Dear colleague,

How does the charge response of your LaAlO₃/SrTiO₃ dot change when you open the barrier, strengthen the attraction, apply a magnetic field or move the gate? I answer for a model dot at zero temperature with $U=-u<0$:

$$H=H_{\rm lead}+\epsilon n+Un_\uparrow n_\downarrow+bS_z+V\sum_\sigma(d_\sigma^\dagger c_\sigma+c_\sigma^\dagger d_\sigma).$$

Here $n=n_\uparrow+n_\downarrow$, $S_z=(n_\uparrow-n_\downarrow)/2$, and $b=g\mu_BB$ acts on the dot alone. The lead is a half-filled flat band of half-width $D$, with normalised local orbital $c_\sigma$. Energies count from the Fermi level.

**The mapping.** Replace $d_\downarrow\to d_\downarrow^\dagger$ and $c_{k\downarrow}\to-c_{\bar k\downarrow}^\dagger$, where $\bar k$ has the opposite energy to $k$. Lead and tunnelling terms keep their form; the dot terms become, up to a constant,

$$\tfrac12(b-u)\,n+u\,n_\uparrow n_\downarrow+hS_z,\qquad h=2\epsilon+U.$$

This is a repulsive Anderson model with spin and charge exchanged. In the original variables, used from now on, its spin is the pseudospin $I_z=(n-1)/2$ of the empty and doubly occupied states. The gate supplies its Zeeman field $h$.

At $h=0$ the singly occupied states lie $(u\pm b)/2$ higher. For $V,D\ll u-|b|$, eliminating them to second order in $V$ and dropping potential scattering gives $J(\mathbf I\cdot\mathbf s-\tfrac14)$, where $\mathbf s$ is the pseudospin of the lead orbital and

$$J=V^2\left(\frac{4}{u-b}+\frac{4}{u+b}\right).$$

At $b=0$, $J=V^2\,\frac{8}{|U|}$. For $j=J/2D\ll1$, Wilson's solution of the Kondo model gives

$$k_BT_K=D\sqrt j\,e^{-1/j},\qquad -\frac{\partial\langle I_z\rangle}{\partial h}=\frac{w}{4k_BT_K},$$

with $w$ a numerical constant that cancels in ratios. Since $n=1+2I_z$ and $\delta h=2\,\delta\epsilon$,

$$\chi_c=-\frac{\partial\langle n\rangle}{\partial\epsilon}=\frac{w}{k_BT_K}.$$

In the unperturbed Fermi sea $\langle\mathbf s\rangle=0$, so to first order in $J$ the energy is $E=-J/4$, and

$$\chi_s=-\frac{\partial^2E}{\partial b^2}=V^2\left[\frac{2}{(u-b)^3}+\frac{2}{(u+b)^3}\right].$$

**The signs.** Because $d\ln T_K/d\ln j=1/j+1/2>0$, whatever raises $J$ lowers $\chi_c$.

- Opening the barrier raises $V$ and hence $J$: the charge step broadens.
- Strengthening the attraction, with the gate retuned to $h=0$, makes the intermediate states costlier: $J$ falls and the step sharpens.
- A magnetic field leaves the pseudospin degenerate. The lowered intermediate state adds more to $J$ than the raised one removes, so $T_K$ *rises*.
- Raising $\epsilon$ makes $h$ positive and empties the dot.

**The sizes.** I assume $u$ = 5 meV, $V$ = 0.25 meV, $D$ = 0.2 meV and $g$ = 2for the model and evaluate the leading-order formulas above. At $B=0$ these give $j$ = 0.250 and $T_K$ = 21.3 mK. The spin response is small: $w\chi_s/\chi_c$ = 3.7 × 10⁻⁶. Each change, made separately at $h=0$, multiplies the quantities by these factors:

| Change | $T_K$ | $\chi_c$ | $\chi_s$ |
|---|---|---|---|
| $V$ up by 10% | 2.20 | 0.454 | 1.21 |
| $u$ up by 10% | 0.639 | 1.56 | 0.751 |
| $B$ from zero to 8 T | 1.17 | 0.857 | 1.22 |

A small gate shift changes the occupation by $\delta\langle n\rangle=-w\,\delta\epsilon/k_BT_K$, so the charge step has the energy scale $k_BT_K$ = 0.00183 meV. If you strengthen the attraction as in the table without retuning the gate, you create $h$ = −0.500 meV, whose magnitude is 270 times the initial $k_BT_K$. This field overcomes the Kondo screening and drives the dot towards double occupation.

The plot below extends the last row of the table to other magnetic fields, showing $T_K$, $\chi_c$ and $\chi_s$ divided by their zero-field values, at $h=0$ with $u$ = 5 meV, $V$ = 0.25 meV, $D$ = 0.2 meV and $g$ = 2. All three curves start flat because the formulas are even in $b$. As the field grows, $T_K$ rises and $\chi_c$ falls as its reciprocal, so the charge step broadens, while the small spin response increases.

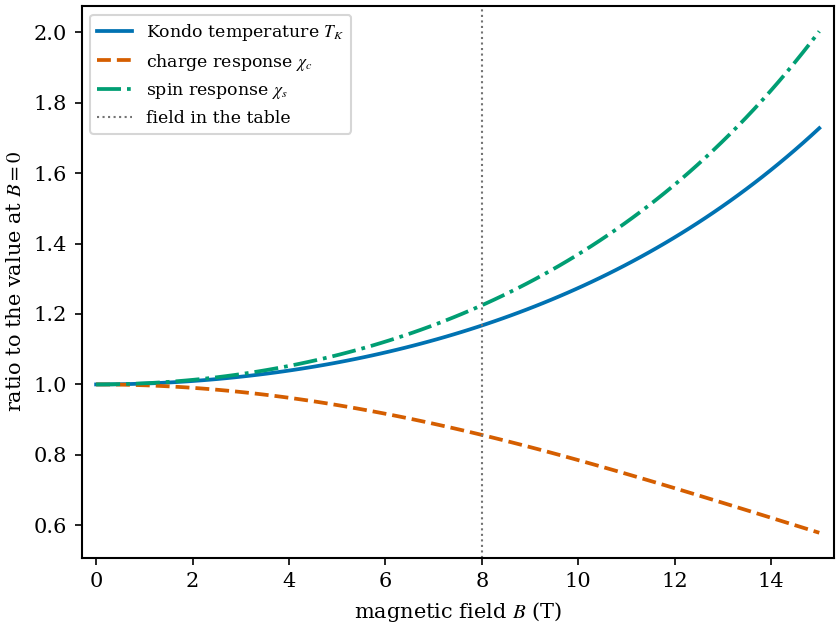

